Why should polarisation aberrations drop out in first order when the illumination is unpolarised?

I am modelling a 193 nm aerial-image microscope, which magnifies a photomask onto a camera with an imaging-side numerical aperture below 0.1. Its pupil has a little diattenuation and a little retardance, and both may vary across the pupil. Is it true that these aberrations change the image in second order with unpolarised illumination, but in first order with polarised illumination? Unpolarised light is a mixture of two polarised states, and I do not see why their linear terms should cancel for an arbitrary pupil and a partially coherent source. What has to be assumed, and how large is what remains?

Answer

The linear terms cancel under three conditions: each source point is unpolarised, the mask treats all polarisations alike, and the rotation of the field vectors on the image side is neglected. Problems 1 to 5 below prove this. Problem 6 finds the linear term that returns when the conditions are relaxed, and Problems 7 and 8 apply the results to a model of your microscope.

Conventions and premises

The light has wavelength λ and time dependence exp(−iωt), and the optical axis is z. A star denotes the complex conjugate, ᵀ the transpose and † the conjugate transpose. Dot and cross products contain no conjugation, so the squared length of a complex vector is |a|² = a·a*.

The image position r = (x, y) is referred to the scale of the mask, with the image-side axes turned so as to undo the inversion. A pupil point is labelled by its mask-side spatial frequency f. The refractive index is 1 on both sides, and the optics obey the sine condition with magnification M. The wave at f therefore reaches the camera with transverse direction cosines p = λf/M, and a mask-side aperture NA₀ corresponds to an imaging-side aperture NA = NA₀/M.

Each plane wave carries a two-component Jones vector e. Its basis is obtained from the x and y unit vectors by the rotation that takes z into the direction of travel, about the axis perpendicular to both. The model has four premises.

• Source: mutually incoherent plane waves with spatial frequencies s and weights w(s) that sum to 1. Each has the coherency matrix ρ, the time average of ee†, with unit trace.

• Mask: periodic and scalar. It diffracts the wave s into orders fₘ = s + kₘ, where the kₘ are the spatial frequencies of the pattern, and multiplies the Jones vector of order m by a number Tₘ.

• Optics: the Jones vector at f is multiplied by a 2×2 matrix J(f), the Jones pupil. It is independent of r, vanishes for λ|f| > NA₀, and includes all scalar factors such as defocus and apodisation.

• Camera: it records the time average of |E|², summed over the three Cartesian components of the electric field.

Problem 1. Split the Jones pupil into a scalar part and a traceless part, and identify diattenuation and retardance.

Solution. Let σ₀ be the unit matrix. Listing matrices by rows, number the Pauli matrices as

σ₁ = [[1, 0], [0, −1]],  σ₂ = [[0, 1], [1, 0]],  σ₃ = [[0, −i], [i, 0]].

Each is traceless and has square σ₀, and σ₁σ₂ = −σ₂σ₁ = iσ₃, with cyclic permutations. Writing u·σ = u₁σ₁ + u₂σ₂ + u₃σ₃ and multiplying out gives

(u₀σ₀ + u·σ)(v₀σ₀ + v·σ) = (u₀v₀ + u·v)σ₀ + (u₀v + v₀u + i u×v)·σ.  (1)

In particular, ½ tr(u·σ) = 0 and ½ tr[(u·σ)(v·σ)] = u·v. The four matrices are thus orthogonal under the trace and form a basis of the complex 2×2 matrices:

J(f) = a₀(f)σ₀ + a(f)·σ,  with aₖ = ½ tr(σₖJ).  (2)

The number a₀ is the scalar pupil. The complex vector a = (a₁, a₂, a₃) holds the traceless Pauli aberrations. The Hermitian matrix ρ has the same kind of expansion,

ρ = ½(σ₀ + S·σ),  (3)

where S is the real, normalised Stokes vector, with |S| ≤ 1. Light polarised along x has S = (1, 0, 0), light polarised along y has S = (−1, 0, 0), and unpolarised light has S = 0.

To interpret a, take an element with axes x and y, and put κ = η + iφ with η and φ real:

diag(exp κ, exp(−κ)) = (cosh κ)σ₀ + (sinh κ)σ₁.  (4)

Its intensity transmissions are exp(2η) and exp(−2η). Their difference divided by their sum is the diattenuation, D = tanh 2η. The phase difference between x and y is the retardance, 2φ. Since a₁/a₀ = tanh κ = κ + O(κ³), the real part of a₁/a₀ is half the diattenuation and the imaginary part is half the retardance, to first order. The components a₂ and a₃ do the same for the eigenvectors of σ₂ and σ₃, which are the diagonal and the circular polarisations.

Problem 2. Show that the optics and the polarisation enter the image through one number for each pair of pupil points.

Solution. Let Q(f) be the real 3×2 matrix whose columns are the two image-side basis vectors of the wave at f. It converts a Jones vector into a Cartesian field. One source point produces the field

E(r) = Σₘ Tₘ Q(fₘ) J(fₘ) e exp(2πi fₘ·r).

In E†E, the term that pairs order m with the conjugate of order n contains e†Ze, with Z = J(fₙ)† Q(fₙ)ᵀ Q(fₘ) J(fₘ). Because e†Ze = tr(Z ee†), its time average is tr(Zρ). The source points are incoherent, so their intensities add:

I(r) = Σₛ w(s) Σₘ Σₙ Tₘ Tₙ* W(fₘ, fₙ) exp[2πi(fₘ − fₙ)·r].  (5)

The pupil-pair weight is

W(f₁, f₂) = tr[J(f₂)† G J(f₁) ρ],  with G = Q(f₂)ᵀ Q(f₁).  (6)

The 2×2 matrix G holds the scalar products between the basis vectors of the two waves. It describes the image-side field rotation.

Problem 3. Bound the difference between G and the unit matrix. Evaluate G for two waves in the xz plane.

Solution. Write p = |p|n, with n a unit column vector in the xy plane, and let γ = √(1 − |p|²). The rotation that takes z into the direction of travel leaves the transverse vector perpendicular to n unchanged. It turns n into a vector with transverse part γn and z component −|p|. The upper two rows of Q are therefore σ₀ − K, with K = (1 − γ)nnᵀ, and its third row is −pᵀ. For two waves,

G − σ₀ = −K₁ − K₂ + K₂K₁ + p₂p₁ᵀ.

Measure a matrix by the largest factor by which it can lengthen a vector, and put h = 1 − √(1 − NA²). Each K has norm at most h. The last term has norm at most NA² = 2h − h². The triangle inequality gives

‖G − σ₀‖ ≤ 2h + h² + NA² = 4h = 2NA² + O(NA⁴).  (7)

At NA = 0.1 this bound is 0.0201. It contains the imaging-side aperture, so at fixed NA₀ it tends to zero as 1/M². Neglecting field rotation means taking this limit, G = σ₀.

For a wave in the xz plane at a signed angle θ to the axis, the columns of Q are (cos θ, 0, −sin θ) and (0, 1, 0). Two such waves have

G = diag(cos(θ₁ − θ₂), 1) = (1 − g)σ₀ − gσ₁,  g = sin²[(θ₁ − θ₂)/2].  (8)

Neither angle exceeds arcsin NA in magnitude, so g ≤ NA².

Problem 4. With G = σ₀, express the weight through the Pauli coefficients.

Solution. Abbreviate the coefficients at f₁ as a₀ and a, and those at f₂ as b₀ and b. The Pauli matrices are Hermitian, so J(f₂)† = b₀*σ₀ + b*·σ. Equation (1) gives

J(f₂)† J(f₁) = (a₀b₀* + a·b*)σ₀ + (b₀*a + a₀b* + i b*×a)·σ.

Multiply by ρ from (3) and take the trace. The coefficient of σ₀ comes through unchanged, and the vector coefficient is projected on S:

W = a₀b₀* + a·b* + S·(b₀*a + a₀b* + i b*×a).  (9)

For unpolarised light S = 0, and the weight is

W(f₁, f₂) = a₀(f₁) a₀(f₂)* + a(f₁)·a(f₂)*.  (10)

The terms that pair a scalar coefficient with a traceless one all stand inside the bracket that multiplies S. Each of them comes with a single Pauli matrix, whose trace against ρ = σ₀/2 is zero. The cancellation thus takes place for each pair of pupil points separately, before any sum over diffraction orders or source points.

Problem 5. Find the order in a at which the image changes, for unpolarised and for polarised light, still with G = σ₀.

Solution. Each term of (9) is a function of f₁ times the conjugate of a function of f₂, so the double sum in (5) factorises. For each source point define four scalar amplitudes,

Uₖ(r) = Σₘ Tₘ aₖ(fₘ) exp(2πi fₘ·r),  k = 0, 1, 2, 3,

and collect the last three in U = (U₁, U₂, U₃). With ⟨…⟩ for the weighted sum over the source,

I = ⟨|U₀|²⟩ + ⟨|U|²⟩ + S·⟨2 Re(U₀*U) + i U*×U⟩.  (11)

The first term, I₀ = ⟨|U₀|²⟩, is the image formed by the scalar pupil. The unpolarised image is Iᵤ = I₀ + ⟨|U|²⟩. It is the sum of four scalar, partially coherent images, formed with the pupils a₀, a₁, a₂ and a₃.

Suppose that |a(f)| ≤ ε throughout the pupil. Let C be the largest value, over the source points, of Σₘ|Tₘ| taken over the orders that pass the aperture. The triangle inequality gives |U| ≤ εC, and hence

0 ≤ Iᵤ − I₀ ≤ ε²C².  (12)

The unpolarised image changes in second order. The proof used no property of the source shape, of the scalar aberrations or of the way a varies across the pupil.

For polarised light, (11) contains the term 2S·⟨Re(U₀*U)⟩, which is linear in a. Two examples show its behaviour. For the uniform diattenuator J = σ₀ + εσ₁, the image is (1 + ε)²I₀ in x polarisation and (1 − ε)²I₀ in y polarisation, while their mean is (1 + ε²)I₀. For the uniform retarder J = σ₀ + iεσ₁, the product U₀*U is imaginary and the linear term vanishes for each S. Polarised light therefore responds in first order unless ⟨Re(U₀*U)⟩ is zero or perpendicular to S.

This also settles the question about mixtures. Two orthogonal polarisations have Stokes vectors S and −S. By (11) their linear terms are equal and opposite at each image point, and unpolarised light is their mean.

Equation (12) compares images at fixed a₀. The aberration may instead be specified as J = c exp(ξ·σ), with a fixed scalar pupil c(f) and a complex vector ξ(f), which generalises (4). Equation (1) gives (ξ·σ)² = q²σ₀ with q² = ξ·ξ, so the exponential series sums to

a₀ = c cosh q,  a = c ξ (sinh q)/q.

Reversing ξ leaves a₀ unchanged and reverses a, which leaves (10) unchanged. The unpolarised image is an even function of ξ, and it has no linear term in this description either.

Problem 6. Allow a weak polarisation of the source, a weakly polarising mask and a small field rotation between two waves in the xz plane. Find the part of the weight that is linear in the traceless aberrations.

Solution. Replace the number Tₘ by the matrix Tₘ(σ₀ + μ·σ), where the complex vector μ may differ from order to order. Call it μ for the order at f₁ and ν for the order at f₂. The mask acts before the optics, so (6) becomes

W = tr[(σ₀ + ν*·σ) J(f₂)† G J(f₁) (σ₀ + μ·σ) ρ],

with G = σ₀ − gσ₀ − gσ₁ from (8).

Keep the terms that are linear in a or b* and at most linear in the small quantities S, μ, ν* and g. Each has one Pauli factor from the aberration, either b₀*a·σ or a₀b*·σ. If there is no second Pauli factor, the trace vanishes; this removes the term of Problem 4 and the term with −gσ₀. If there is a second one, half the trace is the dot product of the two vectors, whichever stands first. The linear part of the weight is thus

W_lin = S_eff·(b₀*a + a₀b*),
S_eff = S + μ + ν* − g(1, 0, 0).  (13)

To this order, a polarising mask and the field rotation act on the aberrations as a polarised source does. Each of the three conditions stated at the start removes one contribution to S_eff. Since g ≤ NA², a small imaging-side aperture suppresses the last contribution, but it has no effect on S, μ or ν.

Problem 7. Apply the result to a model of the microscope at λ = 193 nm. Assume NA₀ = 0.35 and M = 50, so that NA = 0.00700. The mask is a scalar grating of assumed pitch P = 320 nm, with clear stripes of width P/2, one of them centred on x = 0, and opaque stripes between them. The source consists of two equally strong points at s = ±f₀ on the x axis, with f₀ = 1/(2P). At these two pupil points let

J(±f₀) = diag(exp κ±, exp(−κ±)),  κ± = η ± iφ,

with assumed values η = 0.01 and φ = 0.025 rad. Both points then have the diattenuation 2.00 %, and their retardances are ±0.0500 rad. With G = σ₀, find the mean level, the position and the visibility of the fringes, relative to the case η = φ = 0.

Solution. The orders leave the mask with direction sines that are odd multiples of λf₀. The aperture NA₀ lies between λf₀ = 0.302 and 3λf₀ = 0.905. Each source point therefore sends two orders through the pupil, one at +f₀ and one at −f₀. One is the zeroth order and the other a first order, and the Fourier coefficients of the grating give them the amplitudes 1/2 and 1/π.

By (4), a₀ = cosh κ± and a = (sinh κ±, 0, 0). The cross product in (9) vanishes because the two vectors are parallel. The addition theorems for cosh and sinh then give

W(f₀, f₀) = W(−f₀, −f₀) = cosh 2η + S₁ sinh 2η,
W(f₀, −f₀) = cosh(2η + 2iφ) + S₁ sinh(2η + 2iφ).  (14)

Both source points produce the same fringes. With A = 1/4 + 1/π² and B = 1/π, equation (5) becomes

I(x) = A W(f₀, f₀) + B |W(f₀, −f₀)| cos(2πx/P + δ),  (15)

where δ is the phase of W(f₀, −f₀). The fringes are displaced by Δx = −Pδ/(2π), measured on the scale of the mask. Separating the real and imaginary parts of (14) gives

tan δ = [(D + S₁)/(1 + DS₁)] tan 2φ.  (16)

For x or y polarisation, S₁ = ±1. The mean level is multiplied by exp(±2η), and δ = ±2φ. Both changes are of first order.

For unpolarised light, the mean level is multiplied by cosh 2η ≈ 1 + 2η², and tan δ = tanh 2η tan 2φ, so that δ ≈ 4ηφ. Both changes are of second order. The displacement needs both aberrations: the retardance moves the x and y fringes in opposite directions, and the diattenuation makes one of them the stronger.

The unexpanded formulas give these values for the model, at fixed incident power:

• x polarisation: mean level +2.02 %, displacement −2.55 nm.

• y polarisation: mean level −1.98 %, displacement +2.55 nm.

• Unpolarised: mean level +0.0200 %, displacement −0.0510 nm.

Halving both η and φ changes the x-polarised displacement to −1.27 nm and the unpolarised one to −0.0127 nm. The first falls by a factor of 2 and the second by a factor of about 4, as their orders require.

The visibility is the fringe amplitude divided by the mean level. By (14) it is unchanged for x or y polarisation. For unpolarised light it is multiplied by

√(cos² 2φ + D² sin² 2φ) ≈ 1 − 2φ²,

because two oppositely displaced fringes are added. This loss is again of second order, and in the model it is 0.125 %.

Problem 8. For the same microscope, restore the field rotation and allow a polarising mask with μ = ν = (μ₁, 0, 0), where μ₁ is real. Decide when the second-order displacement is larger than the linear one. Compare the model's aperture with NA = 0.1, and examine an assumed residual source polarisation S₁ = 0.03 and an assumed mask polarisation μ₁ = 0.03.

Solution. The two waves reach the camera at angles ±θ, with sin θ = λ/(2PM). Equation (8) gives G = diag(cos 2θ, 1) and g = sin²θ. All matrices in the weight of Problem 6 other than ρ are diagonal, so the trace is a sum of an x term and a y term:

W(f₀, −f₀) = ½[X exp(2iφ) + Y exp(−2iφ)],

X = (1 + S₁)(1 + μ₁)² exp(2η) cos 2θ,
Y = (1 − S₁)(1 − μ₁)² exp(−2η).

The phase of the fringes follows from

tan δ = [(X − Y)/(X + Y)] tan 2φ.  (17)

For x or y polarisation, one of X and Y is zero, and δ = ±2φ as before. For nearly unpolarised light, write (X − Y)/(X + Y) = tanh[½ ln(X/Y)] and expand to first order in η, S₁, μ₁ and sin²θ. For small φ this gives

δ ≈ 4ηφ + 2φ(S₁ + 2μ₁ − sin²θ).  (18)

The first term is the second-order effect contained in (10). The second is the imaginary part of (13), since the first component of b₀*a + a₀b* is 2η + 2iφ to leading order. According to (18), the second-order term is the larger one when

|S₁ + 2μ₁ − sin²θ| < 2|η|.  (19)

In the model 2η = 0.0200. At M = 50, sin²θ is 3.64 × 10⁻⁵. Lowering the magnification to 3.5 at the same NA₀ raises the imaging-side aperture to 0.1 and sin²θ to 0.00742. Equation (17) gives the following displacements:

• Unpolarised source, scalar mask, rotation neglected: −0.05097 nm.

• Unpolarised source, scalar mask, M = 50: −0.05087 nm.

• Unpolarised source, scalar mask, NA = 0.1: −0.0319 nm.

• S₁ = 0.03, scalar mask, M = 50: −0.127 nm.

• Unpolarised source, μ₁ = 0.03, M = 50: −0.203 nm.

Field rotation reduces the unpolarised displacement by 0.18 % at the model's aperture and by 37 % at NA = 0.1. It is a reduction because η is positive; for negative η the two terms of (18) would add. Since sin²θ ≤ NA², an unpolarised source and a scalar mask satisfy (19) whenever NA² < 2|η|. With the assumed diattenuation this holds for all imaging-side apertures below 0.1.

The assumed source polarisation and the assumed mask polarisation each violate (19), so either of them makes the linear term the larger one even at M = 50. With an unpolarised source and a scalar mask, the model microscope follows (10): the aberrations that displace a polarised image by 2.55 nm displace the unpolarised image by 0.0509 nm, which is 50 times less.

The two orders appear as two slopes on logarithmic axes, 1 for polarised light and 2 for unpolarised light without field rotation, when the displacement from (17) is plotted against η at fixed φ/η = 2.5 and P = 320 nm. A source with S₁ = 0.03 or a mask with μ₁ = 0.03, each at M = 50, brings back the slope 1 for weak aberrations. So does field rotation at NA = 0.1, whose curve dips where the two terms of (18) cancel and the displacement changes sign, near η = 0.0037.

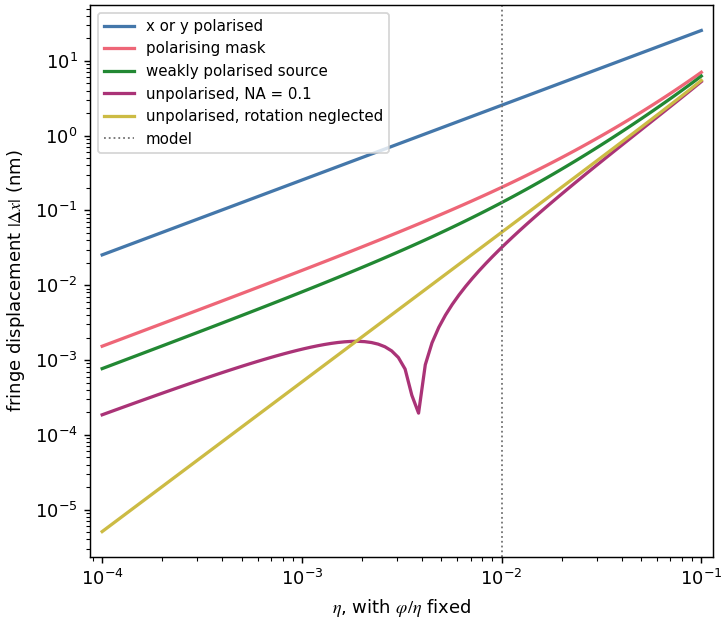

